# Arsenic dose after repeated melting of silicon under arsine

## Problem

A laser pulse melts a silicon surface to a depth $d$ and keeps it molten for a time $\tau$. Arsine above the melt supplies arsenic. The same melt is produced $N$ times. Derive the arsenic dose $Q_N$, its growth at small $N$, and its limit at large $N$. Then evaluate the result for a model melt.

## Premises and conventions

The coordinate $x$ runs from the surface, $x=0$, into the silicon. $C$ is the number of arsenic atoms per volume. The dose $Q$ is the number of arsenic atoms in the layer per surface area,

$$Q=\int_0^d C\,dx .$$

The derivation uses these premises.

1. Every pulse melts the same layer $0<x<d$ for the same time $\tau$. Melting and freezing are instantaneous, and the layer has the same thickness in both states.
2. Melting and freezing leave $C(x)$ unchanged at each depth. Arsenic neither moves in the solid nor crosses its surface.
3. In the melt, arsenic obeys Fick's law in one dimension with a constant diffusion coefficient $D_l$. There is no convection.
4. While the layer is molten, the gas holds $C=C_s$ at $x=0$, with constant $C_s$.
5. No arsenic crosses the bottom of the melt, so $\partial C/\partial x=0$ at $x=d$.
6. The layer contains no arsenic before the first pulse.

## Part (a): reducing N pulses to one diffusion problem

Let $t$ count the time spent molten and stand still while the layer is solid. Pulse number $k$ then covers $(k-1)\tau<t<k\tau$.

By premise 2, the profile at the start of pulse $k+1$ equals the profile at the end of pulse $k$. By premises 3 to 5, the diffusion equation and the boundary conditions are the same in both pulses. The successive profiles therefore join into one solution of

$$\frac{\partial C}{\partial t}=D_l\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_s,\qquad \frac{\partial C}{\partial x}(d,t)=0,\qquad C(x,0)=0,$$

for $0<t\le N\tau$. The initial condition is understood in the mean-square sense, because the surface value jumps from 0 to $C_s$ at $t=0$.

This solution is unique. Let $w$ be the difference of two solutions. It satisfies the same diffusion equation, with $w=0$ at the surface and $\partial w/\partial x=0$ at the bottom. Multiplication by $w$ and integration by parts give

$$\frac{1}{2}\frac{d}{dt}\int_0^d w^2\,dx
=D_l\left[w\frac{\partial w}{\partial x}\right]_0^d-D_l\int_0^d\left(\frac{\partial w}{\partial x}\right)^2dx
=-D_l\int_0^d\left(\frac{\partial w}{\partial x}\right)^2dx\le 0 .$$

The integral of $w^2$ is non-negative, tends to zero as $t\to0$, and cannot grow. It stays zero, so $w=0$.

Hence $Q_N$ is the dose of a single continuous melt of duration $N\tau$.

## Part (b): concentration profile

Introduce the dimensionless quantities

$$\xi=\frac{x}{d},\qquad \theta=\frac{D_l t}{d^2},\qquad u=1-\frac{C}{C_s}.$$

The function $u$ measures the missing concentration. It satisfies

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\theta)=0,\qquad \frac{\partial u}{\partial\xi}(1,\theta)=0,\qquad u(\xi,0)=1 .$$

**Modes.** A product $X(\xi)T(\theta)$ solves the diffusion equation when

$$X''=-\kappa X,\qquad T'=-\kappa T,$$

with the same constant $\kappa$. The boundary conditions are $X(0)=0$ and $X'(1)=0$. Multiplying the first equation by $X$ and integrating by parts gives

$$\kappa\int_0^1X^2\,d\xi=\int_0^1(X')^2\,d\xi .$$

The right side is positive: if it were zero, $X$ would be constant and, by $X(0)=0$, would vanish. Thus $\kappa=\lambda^2$ with $\lambda>0$. The condition at $\xi=0$ selects $X=\sin\lambda\xi$. The condition at $\xi=1$ requires $\cos\lambda=0$, so

$$\lambda_j=\frac{j\pi}{2},\qquad j=1,3,5,\ldots$$

**Coefficients.** For odd $i$ and $j$, the product formula for sines gives

$$\int_0^1\sin\frac{i\pi\xi}{2}\,\sin\frac{j\pi\xi}{2}\,d\xi=\begin{cases}1/2,& i=j\\ 0,& i\ne j.\end{cases}$$

By the Sturm–Liouville theorem for this regular boundary-value problem, the modes form a complete set for square-integrable functions on $0<\xi<1$. The initial value 1 therefore has the mean-square convergent expansion $\sum b_j\sin(j\pi\xi/2)$, with

$$b_j=2\int_0^1\sin\frac{j\pi\xi}{2}\,d\xi
=\frac{4}{j\pi}\left(1-\cos\frac{j\pi}{2}\right)=\frac{4}{j\pi}.$$

The last equality holds because $j$ is odd. Each mode decays as $e^{-\lambda_j^2\theta}$, which yields

$$\boxed{\frac{C}{C_s}=1-\sum_{j\ \mathrm{odd}}\frac{4}{j\pi}\sin\frac{j\pi\xi}{2}\,e^{-j^2\pi^2\theta/4}}$$

Here and below, a sum over odd $j$ runs over positive odd integers.

**Verification of the sum.** For $\theta\ge\theta_0>0$, the factors $e^{-j^2\pi^2\theta_0/4}$ make the series and its differentiated series converge uniformly. Termwise differentiation is therefore allowed, and the sum inherits the equation and boundary conditions of its modes. As $\theta\to0$, the mean-square distance from the initial value is

$$\frac12\sum_{j\ \mathrm{odd}}b_j^2\left(1-e^{-j^2\pi^2\theta/4}\right)^2 .$$

Each term tends to zero and is bounded by a term of the convergent series $\frac12\sum b_j^2$. The distance therefore tends to zero, as required.

## Part (c): dose after N pulses

Write $Q=C_s d\,q(\theta)$, where $q$ is the filled fraction of the dose $C_s d$. Integration of the profile requires

$$\int_0^1\sin\frac{j\pi\xi}{2}\,d\xi=\frac{2}{j\pi}.$$

Uniform convergence at fixed $\theta>0$ permits termwise integration:

$$q(\theta)=1-\sum_{j\ \mathrm{odd}}\frac{4}{j\pi}\,\frac{2}{j\pi}\,e^{-j^2\pi^2\theta/4}
=1-\frac{8}{\pi^2}\sum_{j\ \mathrm{odd}}\frac{e^{-j^2\pi^2\theta/4}}{j^2}.$$

At the end of pulse $N$, $\theta=N\theta_1$ with $\theta_1=D_l\tau/d^2$. Therefore

$$\boxed{Q_N=C_s d\left\{1-\frac{8}{\pi^2}\sum_{j\ \mathrm{odd}}\frac{1}{j^2}\exp\left(-\frac{j^2\pi^2D_lN\tau}{4d^2}\right)\right\}}$$

The sum $\sum_{j\ \mathrm{odd}}j^{-2}=\pi^2/8$ gives $Q_0=0$, in agreement with premise 6.

**Mass balance.** For $\theta>0$, differentiation of $q$ gives

$$q'(\theta)=2\sum_{j\ \mathrm{odd}}e^{-j^2\pi^2\theta/4}.$$

The inward flux at the surface, calculated from the profile, is

$$-D_l\frac{\partial C}{\partial x}(0,t)
=\frac{D_lC_s}{d}\sum_{j\ \mathrm{odd}}\frac{4}{j\pi}\,\frac{j\pi}{2}\,e^{-j^2\pi^2\theta/4}
=\frac{D_lC_s}{d}\,q'(\theta)=\frac{dQ}{dt}.$$

The dose therefore grows at the rate at which arsenic enters through the surface.

## Part (d): square-root growth at small N

Many modes contribute when $\theta$ is small. Poisson summation converts their sum into a rapidly convergent one. For a Gaussian $f$ it states

$$\sum_{k=-\infty}^{\infty}f(k)=\sum_{n=-\infty}^{\infty}\int_{-\infty}^{\infty}f(y)\,e^{-2\pi i n y}\,dy .$$

Choose $f(y)=\exp[-\pi^2\theta(y+1/2)^2]$. At integer $y=k$ this equals $\exp[-(2k+1)^2\pi^2\theta/4]$. The left side thus runs over all positive and negative odd integers and equals $q'(\theta)$.

With $z=y+1/2$, the integral on the right becomes

$$e^{i\pi n}\int_{-\infty}^{\infty}e^{-\pi^2\theta z^2-2\pi i n z}\,dz
=(-1)^n\,\frac{e^{-n^2/\theta}}{\sqrt{\pi\theta}} .$$

Combining the terms $n$ and $-n$ gives

$$q'(\theta)=\frac{1}{\sqrt{\pi\theta}}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2/\theta}\right].$$

The alternating sum has terms of decreasing magnitude and begins with $-e^{-1/\theta}$. It lies between $-e^{-1/\theta}$ and 0, so

$$\frac{1-2e^{-1/\theta}}{\sqrt{\pi\theta}}\le q'(\theta)\le\frac{1}{\sqrt{\pi\theta}} .$$

The series for $q$ converges uniformly for $\theta\ge0$, because its terms are bounded by $j^{-2}$. Hence $q$ is continuous at zero, with $q(0)=0$. Integrate the inequalities from 0 to $\theta$. Since $e^{-1/s}$ increases with $s$, its value at the upper limit bounds it throughout the interval:

$$2\sqrt{\frac{\theta}{\pi}}\left(1-2e^{-1/\theta}\right)\le q(\theta)\le2\sqrt{\frac{\theta}{\pi}} .$$

The ratio of $q$ to $2\sqrt{\theta/\pi}$ tends to 1 as $\theta\to0$. Restoring the units gives

$$\boxed{Q_N\simeq2C_s\sqrt{\frac{D_lN\tau}{\pi}}\qquad\text{for}\qquad D_lN\tau\ll d^2}$$

In this range the dose is proportional to $\sqrt N$ and independent of $d$. The relative shortfall from the square-root law is at most $2\exp[-d^2/(D_lN\tau)]$.

## Part (e): saturation at large N

All terms in $q'(\theta)$ are positive, so every pulse increases the dose. A second differentiation gives

$$q''(\theta)=-\frac{\pi^2}{2}\sum_{j\ \mathrm{odd}}j^2e^{-j^2\pi^2\theta/4}<0 .$$

The increment from pulse $N$ is

$$Q_N-Q_{N-1}=C_s d\int_{(N-1)\theta_1}^{N\theta_1}q'(\theta)\,d\theta .$$

Because $q'$ decreases, each pulse adds less arsenic than the preceding one.

The missing fraction can be bounded on both sides. Keeping the term $j=1$ gives a lower bound. Replacing every exponential by the largest one, $e^{-\pi^2\theta/4}$, and using $\sum_{j\ \mathrm{odd}}j^{-2}=\pi^2/8$ gives an upper bound:

$$\frac{8}{\pi^2}e^{-\pi^2\theta/4}<1-q(\theta)<e^{-\pi^2\theta/4},\qquad\theta>0 .$$

Both bounds vanish as $\theta\to\infty$. Therefore

$$\boxed{\lim_{N\to\infty}Q_N=C_s d}$$

The limiting dose corresponds to a layer filled uniformly to the surface concentration.

**Pulse number for a required fraction.** Let the target be $q\ge f$, with $1-8/\pi^2<f<1$. The lower bound on the missing fraction makes the following condition necessary:

$$N>\frac{4d^2}{\pi^2D_l\tau}\ln\frac{8}{\pi^2(1-f)} .$$

The upper bound makes the following condition sufficient:

$$N\ge\frac{4d^2}{\pi^2D_l\tau}\ln\frac{1}{1-f} .$$

The smallest whole number that meets the target lies above the first limit and is at most the second limit rounded up to a whole number. Evaluating the full dose series identifies it.

## Part (f): numerical illustration

Consider a model silicon melt under arsine with depth $d$ = 100 nm and melt time $\tau$ = 40 ns per pulse. The assumed arsenic diffusion coefficient in the melt is $D_l$ = 10⁻⁴ cm²/s, and the assumed surface concentration is $C_s$ = 5 × 10²⁰ cm⁻³. The results belong to this model.

**Scales.** One pulse advances the dimensionless time by $\theta_1=D_l\tau/d^2$ = 0.0400. The saturation dose is $C_s d$ = 5.00 × 10¹⁵ cm⁻².

**Doses.** The boxed series from part (c) gives the third and fourth columns. The last column contains the square-root law from part (d).

| Pulses $N$ | $N\theta_1$ | Filled fraction $q$ | Dose $Q_N$ (cm⁻²) | Square-root law (cm⁻²) |
|---:|---:|---:|---:|---:|
| 1 | 0.0400 | 0.2257 | 1.13 × 10¹⁵ | 1.13 × 10¹⁵ |
| 4 | 0.160 | 0.4512 | 2.26 × 10¹⁵ | 2.26 × 10¹⁵ |
| 16 | 0.640 | 0.8329 | 4.16 × 10¹⁵ | 4.51 × 10¹⁵ |
| 64 | 2.56 | 0.9985 | 4.99 × 10¹⁵ | 9.03 × 10¹⁵ |

From 1 to 4 pulses the dose grows by a factor of 1.9995; the square-root law gives 2. At 4 pulses the bound on the relative shortfall from that law is 0.00386. At 64 pulses the square-root expression exceeds $C_s d$, whereas the full series remains below it.

The pulse number $N$ is varied in the plot of the arsenic dose, with $d$ = 100 nm, $\tau$ = 40 ns, $D_l$ = 10⁻⁴ cm²/s and $C_s$ = 5 × 10²⁰ cm⁻³ held fixed; the curves are drawn continuously between whole pulse numbers. The full series and the square-root law coincide at small $N$. The full series then bends away and levels off towards $C_s d$, while the square-root law crosses this limit and keeps rising.

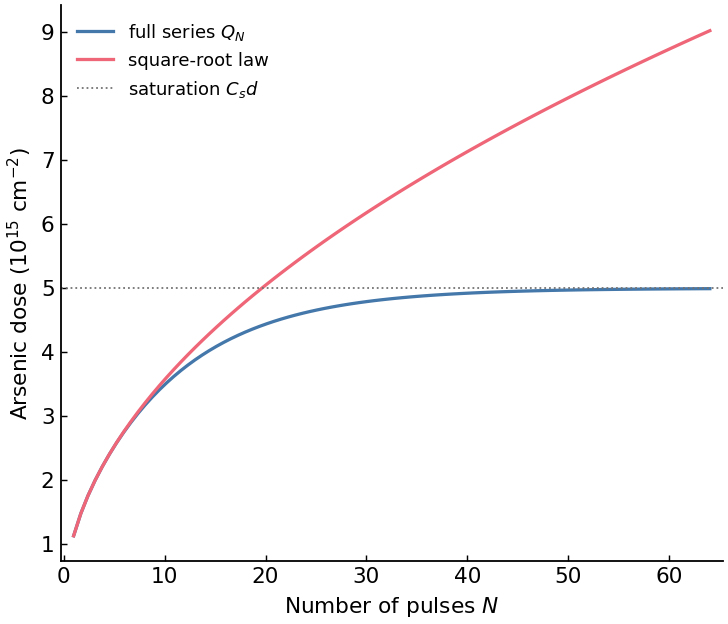

**Target.** Let the required filled fraction be $f$ = 0.95. The necessary condition from part (e) is $N$ > 28.23, so at least 29 pulses are needed. The full series at this pulse number gives $q$ = 0.9537, which meets the target. The smallest sufficient number is therefore 29 pulses, and the resulting arsenic dose is **4.77 × 10¹⁵ cm⁻²**.